# London susceptibility of $4n+2$ annulenes

**Result.** A planar ring of $N=4n+2$ equivalent $\pi$ centres enclosing the area $S$ has, for a field along its normal, the molecular susceptibility
$$\chi_\perp=\frac{4\mu_0\beta}{N^2\sin(\pi/N)}\left(\frac{eS}{\hbar}\right)^2 ,\qquad \beta<0 .$$

## Premises and conventions

SI units; $e>0$, so the electron has charge $-e$.

1. **Hückel ring.** $N=4n+2$ sites with $n\ge 1$, at positions $\mathbf R_r$ in a plane, numbered counterclockwise; indices are read modulo $N$. Each site has one real orbital $\phi_r$. The $N$ electrons are independent and move in a local potential $V$. At zero field the $\phi_r$ are orthonormal, with diagonal elements $\alpha$, nearest-neighbour elements $\beta<0$, and all other elements zero. All bonds have the same $\beta$.
2. **Field.** $\mathbf B=B\hat{\mathbf z}$ is uniform and normal to the ring. The gauge is $\mathbf A(\mathbf r)=\tfrac12\mathbf B\times\mathbf r$, and $\mathbf p\to\mathbf p+e\mathbf A$.
3. **London approximation.** The basis is $\psi_r=e^{-ie\mathbf A_r\cdot\mathbf r/\hbar}\phi_r$ with $\mathbf A_r=\mathbf A(\mathbf R_r)$. In every matrix element, the phase factor is evaluated at the midpoint of the two sites, and the remaining local potential $\mathbf A-\mathbf A_s$ is set to zero.
4. **State.** The molecule is in its ground state at fixed geometry.

The susceptibility per molecule, with the dimension of a volume, is defined from the energy $E$ and the moment $m$ along $\hat{\mathbf z}$:
$$m=-\frac{dE}{dB},\qquad \chi_\perp=\mu_0\left.\frac{dm}{dB}\right|_{0}=-\mu_0\left.\frac{d^2E}{dB^2}\right|_{0}.$$

## Step 1: the phase of $\beta$

The exponential in $\psi_s$ shifts the momentum:
$$(\mathbf p+e\mathbf A)\,\psi_s=e^{-ie\mathbf A_s\cdot\mathbf r/\hbar}\,\bigl[\mathbf p+e(\mathbf A-\mathbf A_s)\bigr]\phi_s .$$
Apply this twice. The local $V$ commutes with the exponential, so
$$H_{rs}=\int \phi_r\,e^{ie(\mathbf A_r-\mathbf A_s)\cdot\mathbf r/\hbar}\left[\frac{(\mathbf p+e(\mathbf A-\mathbf A_s))^2}{2m_e}+V\right]\phi_s\,d^3r .$$
Premise 3 replaces $\mathbf r$ in the phase by $\tfrac12(\mathbf R_r+\mathbf R_s)$ and removes $\mathbf A-\mathbf A_s$. What remains is the zero-field element times $e^{i\theta_{rs}}$, with
$$\theta_{rs}=\frac{e}{4\hbar}\,\bigl[\mathbf B\times(\mathbf R_r-\mathbf R_s)\bigr]\cdot(\mathbf R_r+\mathbf R_s)=\frac{e}{2\hbar}\,\mathbf B\cdot(\mathbf R_r\times\mathbf R_s).$$
The last form follows from the cyclic property of the triple product and
$$(\mathbf R_r-\mathbf R_s)\times(\mathbf R_r+\mathbf R_s)=2\,\mathbf R_r\times\mathbf R_s .$$

Consequences:

- $\theta_{rr}=0$, so the diagonal elements remain $\alpha$.
- Overlaps acquire the same factor, so the basis remains orthonormal.
- Neighbours have $H_{r,r+1}=\beta e^{i\theta_r}$, with $\theta_r\equiv\theta_{r,r+1}$.

## Step 2: the flux alone survives

Change the phases of the basis, $\psi_r'=e^{i\lambda_r}\psi_r$. This is a unitary transformation and leaves the energies unchanged. The bond phases become
$$\theta_r'=\theta_r+\lambda_{r+1}-\lambda_r .$$
Their sum round the ring is unchanged, because the $\lambda$ terms cancel. The polygon area formula $\tfrac12\sum_r\mathbf R_r\times\mathbf R_{r+1}=S\hat{\mathbf z}$ gives this sum:
$$\sum_r\theta_r=\frac{eBS}{\hbar}=2\pi f,\qquad f=\frac{eBS}{h}.$$
Now choose
$$\lambda_{r+1}=\lambda_r+\frac{2\pi f}{N}-\theta_r .$$
After one circuit $\lambda$ has changed by $2\pi f-2\pi f=0$, so the choice is consistent. Every bond then has the phase $2\pi f/N$. The shape of the ring enters through $S$ alone.

## Step 3: orbital energies

The secular equations are
$$\alpha c_r+\beta\left(e^{2\pi if/N}c_{r+1}+e^{-2\pi if/N}c_{r-1}\right)=E\,c_r .$$
Insert $c_r=N^{-1/2}e^{2\pi ikr/N}$. Periodicity requires integer $k$, and $N$ consecutive values of $k$ give the complete set of $N$ orthonormal solutions:
$$E_k=\alpha+\beta x_k,\qquad x_k=2\cos\frac{2\pi(k+f)}{N}.$$

## Step 4: occupation

Since $\beta<0$, the lowest levels have the largest cosines. These are the $k$ for which $k+f$ lies closest to a multiple of $N$. Take $|f|<\tfrac12$.

- For $-n\le k\le n$ the distance to zero is at most $n+|f|<n+\tfrac12$.
- For the other values, $n+1\le k\le 3n+1$, the distance to both $0$ and $N$ is at least $n+1-|f|>n+\tfrac12$.

The $2n+1=N/2$ levels with $|k|\le n$ are therefore the lowest, and $N$ electrons fill them in pairs. The two spins of a pair are opposite, so their Zeeman energies cancel.

Step 4 is illustrated for $N=6$, where $n=1$, by the orbital energies $(E_k-\alpha)/|\beta|=-x_k$ plotted against the flux $f$. The three filled levels, $|k|\le 1$, stay below the three empty ones for $|f|<\tfrac12$. The highest filled and the lowest empty level meet at $f=\pm\tfrac12$, where this occupation ceases to be the unique lowest one.

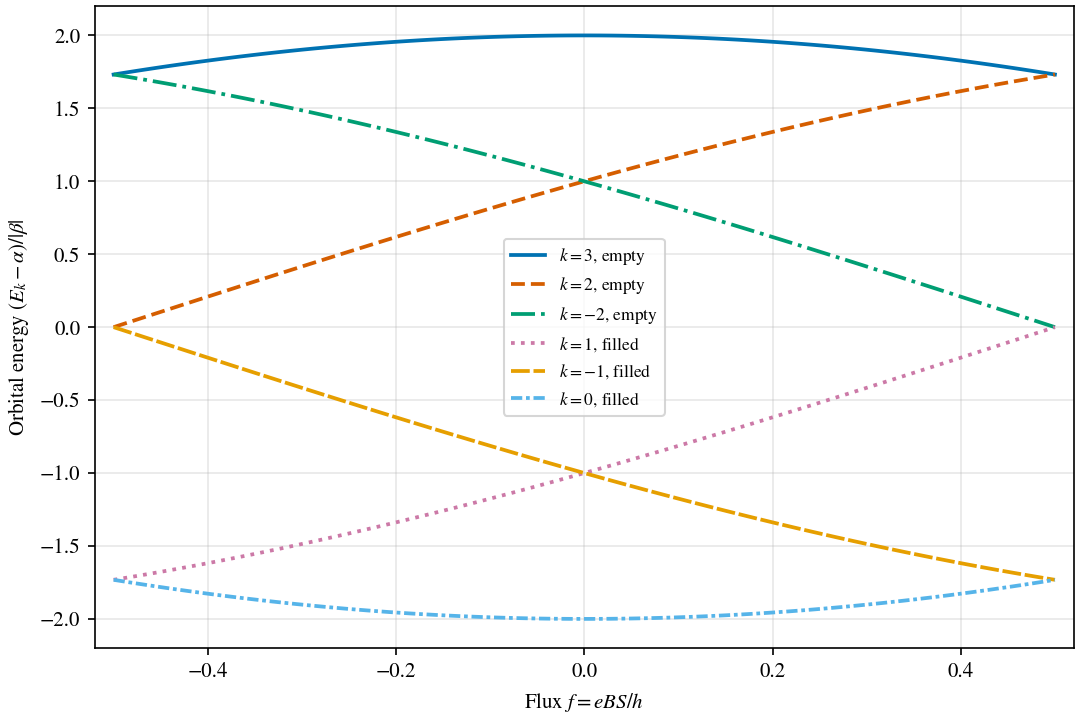

## Step 5: total energy

$$E(B)=N\alpha+4\beta\,\Sigma,\qquad \Sigma=\sum_{k=-n}^{n}\cos\frac{2\pi(k+f)}{N}.$$
Multiply $\Sigma$ by $2\sin(\pi/N)$ and use $2\sin u\cos v=\sin(v+u)-\sin(v-u)$:
$$2\sin\frac{\pi}{N}\,\Sigma=\sum_{k=-n}^{n}\left[\sin\frac{2\pi(k+f+\frac12)}{N}-\sin\frac{2\pi(k+f-\frac12)}{N}\right].$$
The sum telescopes. Its two end terms are
$$\sin\frac{2\pi f+\pi(2n+1)}{N}-\sin\frac{2\pi f-\pi(2n+1)}{N}=2\cos\frac{2\pi f}{N}\,\sin\frac{\pi(2n+1)}{N}.$$
Because $2n+1=N/2$, the last sine is $\sin(\pi/2)=1$. Hence
$$E(B)=N\alpha+\frac{4\beta}{\sin(\pi/N)}\cos\frac{2\pi f}{N},\qquad |f|<\tfrac12 .$$
With $\beta<0$ the energy has its minimum at $f=0$: the field raises it.

## Step 6: moment, ring current, susceptibility

Use $2\pi f/N=eSB/(\hbar N)$. One derivative gives the moment:
$$m=\frac{4\beta}{\sin(\pi/N)}\,\frac{eS}{\hbar N}\,\sin\frac{eSB}{\hbar N}.$$
In a stationary state no charge accumulates on a site, so all bonds carry the same current $I$. A planar loop has $m=IS$, which gives
$$I=\frac{4\beta}{\sin(\pi/N)}\,\frac{e}{\hbar N}\,\sin\frac{eSB}{\hbar N}.$$
Positive $I$ runs counterclockwise about $\mathbf B$. For small positive $B$, $I$ is negative, and its moment opposes the field.

A second derivative at $B=0$ gives
$$\boxed{\;\chi_\perp=\frac{4\mu_0\beta}{N^2\sin(\pi/N)}\left(\frac{eS}{\hbar}\right)^2\;}$$
It is negative: the $4n+2$ ring is diamagnetic in this model.

**Tilted field.** At an angle $\vartheta$ to the normal, Step 1 contains $\mathbf B\cdot\hat{\mathbf z}=B\cos\vartheta$. The response along the field is then $\chi_\perp\cos^2\vartheta$. The isotropic average of $\cos^2\vartheta$ is $\tfrac13$, so the mean susceptibility is $\chi_\perp/3$.

## Step 7: special cases

**Benzene.** $N=6$ and $\sin(\pi/6)=\tfrac12$ give
$$\chi_\perp=\frac29\,\mu_0\beta\left(\frac{eS}{\hbar}\right)^2 .$$

**Regular polygons.** With side $a$ the area is $S=Na^2/[4\tan(\pi/N)]$, so
$$\chi_\perp=\mu_0\beta\left(\frac{ea^2}{\hbar}\right)^2\frac{1}{4\tan^2(\pi/N)\,\sin(\pi/N)} .$$
For $N\to\infty$ both $\tan(\pi/N)$ and $\sin(\pi/N)$ approach $\pi/N$. At fixed $a$ and $\beta$ this leaves
$$\chi_\perp\to\mu_0\beta\left(\frac{ea^2}{\hbar}\right)^2\frac{N^3}{4\pi^3}.$$
The factor $S^2$ supplies $N^4$, and $1/[N^2\sin(\pi/N)]$ supplies $N^{-1}$.

## Numerical illustration: a model [18]annulene

**Geometry.** The model ring is planar, with 18 equal bonds of assumed length $a=$ 1.40 Å. Its carbon sites follow the outer boundary of one regular hexagon surrounded by six others. Twelve corners point outward and six point inward. The boundary encloses seven hexagons, each of area $\tfrac{3\sqrt3}{2}a^2$:
$$S=\frac{21\sqrt3}{2}\,a^2 .$$
This is 35.6 Å². A regular 18-gon with the same side would enclose 50.0 Å². Since $\chi_\perp\propto S^2$, using the regular polygon would multiply the susceptibility by 1.97.

**Susceptibility.** Take an assumed $\beta=$ −2.5 eV and insert $N=18$:
$$\chi_\perp=\frac{4\mu_0\beta}{18^2\sin(\pi/18)}\left(\frac{eS}{\hbar}\right)^2 .$$

| Quantity for the model ring | Value |
|---|---|
| $\chi_\perp$ per molecule | −1.05 × 10⁻³² m³ |
| $N_A\chi_\perp$, SI | −6.32 × 10⁻⁹ m³/mol |
| $N_A\chi_\perp/4\pi$, cgs-emu convention | −5.03 × 10⁻⁴ cm³/mol |
| $N_A\chi_\perp/3$, orientational mean, SI | −2.11 × 10⁻⁹ m³/mol |

A model benzene hexagon with the same $a$ and $\beta$ has one seventh of the area. The ratio of the two susceptibilities is
$$\frac{\chi_\perp(18)}{\chi_\perp(6)}=7^2\,\frac{6^2\sin(\pi/6)}{18^2\sin(\pi/18)},$$
which equals 15.7.

**Ring current.** At $B=$ 10 T the flux is $f=$ 8.62 × 10⁻⁴, which satisfies $|f|<\tfrac12$. The current is $I=$ −234 nA. The moment $IS$ agrees with the linear response $\chi_\perp B/\mu_0$ to better than one part in a million.